# Spin squeezing and Fisher information as entanglement bounds

## Statement

Take $N$ spins 1/2, with $\hbar=1$, total spin $\mathbf J=\tfrac12\sum_i\boldsymbol\sigma^{(i)}$ and $J_n=\mathbf n\cdot\mathbf J$ for a unit vector $\mathbf n$. A Hermitian generator $A$ turns the state $\rho=\sum_a\lambda_a|a\rangle\langle a|$ into $\rho_\theta=e^{-i\theta A}\rho\,e^{i\theta A}$. The quantum Fisher information is

$$F_Q[A]=2\sum_{a,b}\frac{(\lambda_a-\lambda_b)^2}{\lambda_a+\lambda_b}\,|A_{ab}|^2, \tag{1}$$

where pairs with $\lambda_a+\lambda_b=0$ are omitted. For $\langle\mathbf J\rangle\neq0$ and a unit vector $\mathbf m\perp\langle\mathbf J\rangle$, the squeezing parameter is $\xi_R^2=N\,\mathrm{Var}(J_m)/|\langle\mathbf J\rangle|^2$.

A state is $k$-producible if it is a mixture of pure states, each a product over blocks of at most $k$ spins. Separable means 1-producible. The entanglement depth is the smallest $k$ for which the state is $k$-producible.

**(a)** Every state obeys $F_Q[A]\le4\,\mathrm{Var}(A)$, with equality for pure states.

**(b)** For any axis, $k$-producible states obey

$$F_Q[J_n]\le B_k=sk^2+r^2,\qquad s=\lfloor N/k\rfloor,\quad r=N-sk. \tag{2}$$

Thus separable states obey $F_Q\le N$, all states obey $F_Q\le N^2$, and $F_Q>B_k$ certifies a depth of at least $k+1$.

**(c)** If $\langle\mathbf J\rangle\ne0$ and $\mathbf n$ is perpendicular to both $\mathbf m$ and $\langle\mathbf J\rangle$, then $F_Q[J_n]\ge N/\xi_R^2$. Separable states therefore have $\xi_R^2\ge1$.

**(d)** Let $|{\Uparrow}\rangle$ and $|{\Downarrow}\rangle$ have all spins up and all spins down along $z$, with $N\ge3$. The dephased Greenberger–Horne–Zeilinger (GHZ) state

$$\rho_C=\tfrac12\big(|{\Uparrow}\rangle\langle{\Uparrow}|+|{\Downarrow}\rangle\langle{\Downarrow}|\big)+\tfrac C2\big(|{\Uparrow}\rangle\langle{\Downarrow}|+|{\Downarrow}\rangle\langle{\Uparrow}|\big),\qquad 0\le C\le1,$$

has $F_Q[J_z]=N^2C^2$.

## The ion model

Two levels of each of $N=$ 14 $^{40}\mathrm{Ca}^+$ ions form a spin 1/2. Define $|G_\pm\rangle=(|{\Uparrow}\rangle\pm|{\Downarrow}\rangle)/\sqrt2$. The ions start in $|G_+\rangle$ and undergo a common rotation $e^{-i\varphi J_z}$, where $\varphi$ is a Gaussian random angle with zero mean and standard deviation $w$. Averaging gives $\rho_C$ with

$$C=\overline{e^{-iN\varphi}}=e^{-N^2w^2/2}.$$

An assumed $w=$ 0.08 rad gives $C=$ 0.534. The numbers below belong to this noise model.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

**W1.** In $\rho_C$ the values $J_z=\pm N/2$ each have probability 1/2, so $\mathrm{Var}(J_z)=N^2/4$.

**W2.** Hence $F_Q[J_z]=4\,\mathrm{Var}(J_z)=N^2=$ 196.

**W3.** This exceeds $B_{13}=$ 170. The wrong answer follows: for every $C$, the Fisher information has its maximum value and certifies entanglement of all 14 ions.

## The symptom

The answer does not depend on $C$. At $C=0$ the state is an equal mixture of the product states $|{\Uparrow}\rangle$ and $|{\Downarrow}\rangle$. It is separable, yet the attempt assigns it $N$ times the separable limit.

Moreover, this state commutes with $J_z$, so $\rho_\theta$ does not depend on $\theta$. In a common eigenbasis $J_z$ has no off-diagonal elements, and (1) gives $F_Q=0$.

## The faulty line

W1 is correct. The fault is W2, which applies the pure-state equality of (a) to a mixed state.

Put $\tilde A=A-\langle A\rangle$. This shift leaves (1) unchanged, and

$$4\,\mathrm{Var}(A)=2\sum_{a,b}(\lambda_a+\lambda_b)|\tilde A_{ab}|^2 .$$

Subtracting (1) and using $(\lambda_a+\lambda_b)^2-(\lambda_a-\lambda_b)^2=4\lambda_a\lambda_b$ gives

$$4\,\mathrm{Var}(A)-F_Q[A]=8\sum_{a,b}\frac{\lambda_a\lambda_b}{\lambda_a+\lambda_b}\,|\tilde A_{ab}|^2\ge0. \tag{3}$$

For a pure state $|\psi\rangle$ the sum reduces to a single term, proportional to $|\langle\psi|\tilde A|\psi\rangle|^2=0$. This proves (a). Line W2 drops the right side of (3), which is positive whenever $\tilde A$ has a nonzero element between populated eigenstates.

## The mended derivation

**Convexity.** The derivative $\rho'=-i[A,\rho]$ of $\rho_\theta$ at $\theta=0$ has elements $\rho'_{ab}=i(\lambda_a-\lambda_b)A_{ab}$. For Hermitian $X$ we have $\mathrm{Tr}(\rho'X)=i\langle[A,X]\rangle$, so

$$2i\langle[A,X]\rangle-\langle X^2\rangle=\sum_{a,b}\Big[2\,\mathrm{Re}(\rho'_{ab}X_{ab}^*)-\tfrac12(\lambda_a+\lambda_b)|X_{ab}|^2\Big].$$

Terms with $\lambda_a=\lambda_b=0$ vanish. Each other term is largest at $X_{ab}=2\rho'_{ab}/(\lambda_a+\lambda_b)$, a Hermitian choice, and these maxima add up to (1). Therefore

$$F_Q[A]=\max_X\big\{2i\langle[A,X]\rangle-\langle X^2\rangle\big\}. \tag{4}$$

As a maximum of functions linear in $\rho$, $F_Q$ is convex in $\rho$.

**Proof of (b).** Take a pure product over blocks of sizes $N_j\le k$. The variances of the blocks add, and the spin component of block $j$ lies between $-N_j/2$ and $N_j/2$. By (a),

$$F_Q[J_n]=4\,\mathrm{Var}(J_n)\le\sum_jN_j^2 .$$

If two blocks have sizes $k>u\ge v\ge1$, moving one spin from the second to the first raises this sum by $2(u-v)+2>0$. The maximum thus has at most one nonempty block smaller than $k$, and equals $sk^2+r^2$. Convexity carries the bound to mixtures. The cases $k=1$ and $k=N$ give $N$ and $N^2$.

**Proof of (c).** Insert $A=J_n$ and $X=tJ_m$, with real $t$, in (4). Since $[J_n,J_m]=i(\mathbf n\times\mathbf m)\cdot\mathbf J$, with $\mathbf n\times\mathbf m$ along the line of the mean spin, and $\langle J_m\rangle=0$, maximising over $t$ gives

$$F_Q[J_n]\ge\frac{|\langle\mathbf J\rangle|^2}{\mathrm{Var}(J_m)}=\frac N{\xi_R^2}.$$

For a separable state the left side is at most $N$, so $\xi_R^2\ge1$.

**Proof of (d).** The states $|G_\pm\rangle$ are eigenvectors of $\rho_C$ with $\lambda_\pm=(1\pm C)/2$, and all other eigenvalues vanish. Because $J_z|G_\pm\rangle=(N/2)|G_\mp\rangle$, two ordered pairs contribute to (1):

$$F_Q[J_z]=2\cdot2\cdot C^2\cdot\frac{N^2}{4}=N^2C^2. \tag{5}$$

The term dropped in W2 is, by (3), $N^2(1-C^2)$.

For $N\ge3$, a transverse spin component maps each of $|G_\pm\rangle$ to a vector of squared norm $N/4$ orthogonal to both. Equation (1) then gives

$$F_Q[J_n]=N^2C^2n_z^2+N(1-n_z^2),$$

so no other axis certifies a greater depth than $z$. Also $\langle\mathbf J\rangle=0$, so $\xi_R^2$ is undefined and (c) does not apply to $\rho_C$.

## Size of the error

The attempt overstates $F_Q$ by the factor $1/C^2=e^{N^2w^2}$. At $w=$ 0.08 rad the correct value is 55.9 instead of 196, a factor of 3.51. It lies between $B_4=$ 52 and $B_5=$ 66, so (2) certifies a depth of at least 5, where the attempt claimed 14.

For an unbiased estimate of $\theta$ from $\nu$ independent copies, the quantum Cramér–Rao bound is $\sqrt\nu\,\Delta\theta\ge F_Q^{-1/2}$. Its right side is 0.134 rad, whereas the attempt gives 0.0714 rad.

The table lists four assumed noise levels; the attempt gives 196 for each.

| $w$ (rad) | $C$ | Correct $F_Q[J_z]$ | Error factor | Depth certified by (2) |
|---|---|---|---|---|
| 0.02 | 0.962 | 181 | 1.08 | 14 |
| 0.05 | 0.783 | 120 | 1.63 | 11 |
| 0.08 | 0.534 | 55.9 | 3.51 | 5 |
| 0.15 | 0.110 | 2.38 | 82.3 | 1 |

By (5), the criterion certifies all 14 ions for $w<\sqrt{\ln(N^2/B_{13})}/N=$ 0.0269 rad, and some entanglement for $w<\sqrt{\ln N}/N=$ 0.116 rad.

The plot below shows $F_Q[J_z]$ against the noise $w$ for $N=$ 14 ions, together with the bounds $B_{13}=$ 170 and $B_1=N$. The correct value $N^2e^{-N^2w^2}$ falls through the first at $w=$ 0.0269 rad and through the second at $w=$ 0.116 rad. The attempt stays at 196 for every $w$ and agrees with it only at $w=0$, where the state is pure.

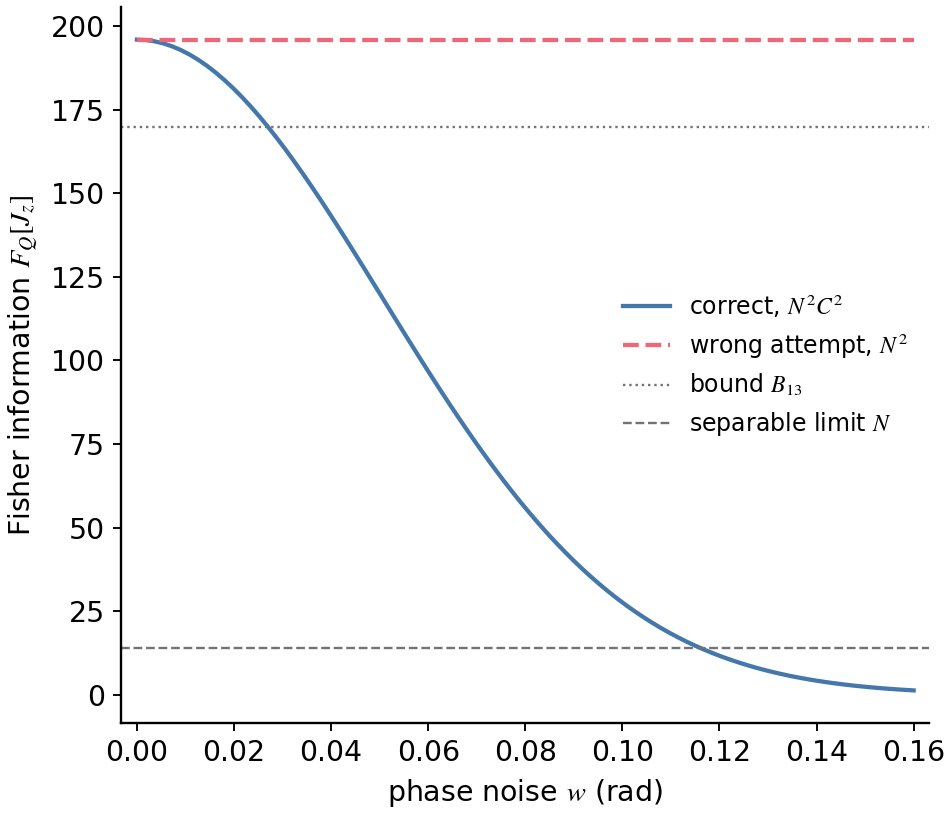

The certified depth is a lower bound. Across any cut, $|G_+\rangle$ has two Schmidt coefficients $1/\sqrt2$, so $(N-1)$-producible states obey $\langle G_+|\rho|G_+\rangle\le1/2$. For $\rho_C$ this overlap is $(1+C)/2$, so its depth is $N$ for every $C>0$. The depth claimed in W3 is thus false at $C=0$, and for $0<C^2\le B_{13}/N^2$ it follows from the overlap but not from (2). The Fisher information claimed in W2 is wrong for every $C<1$.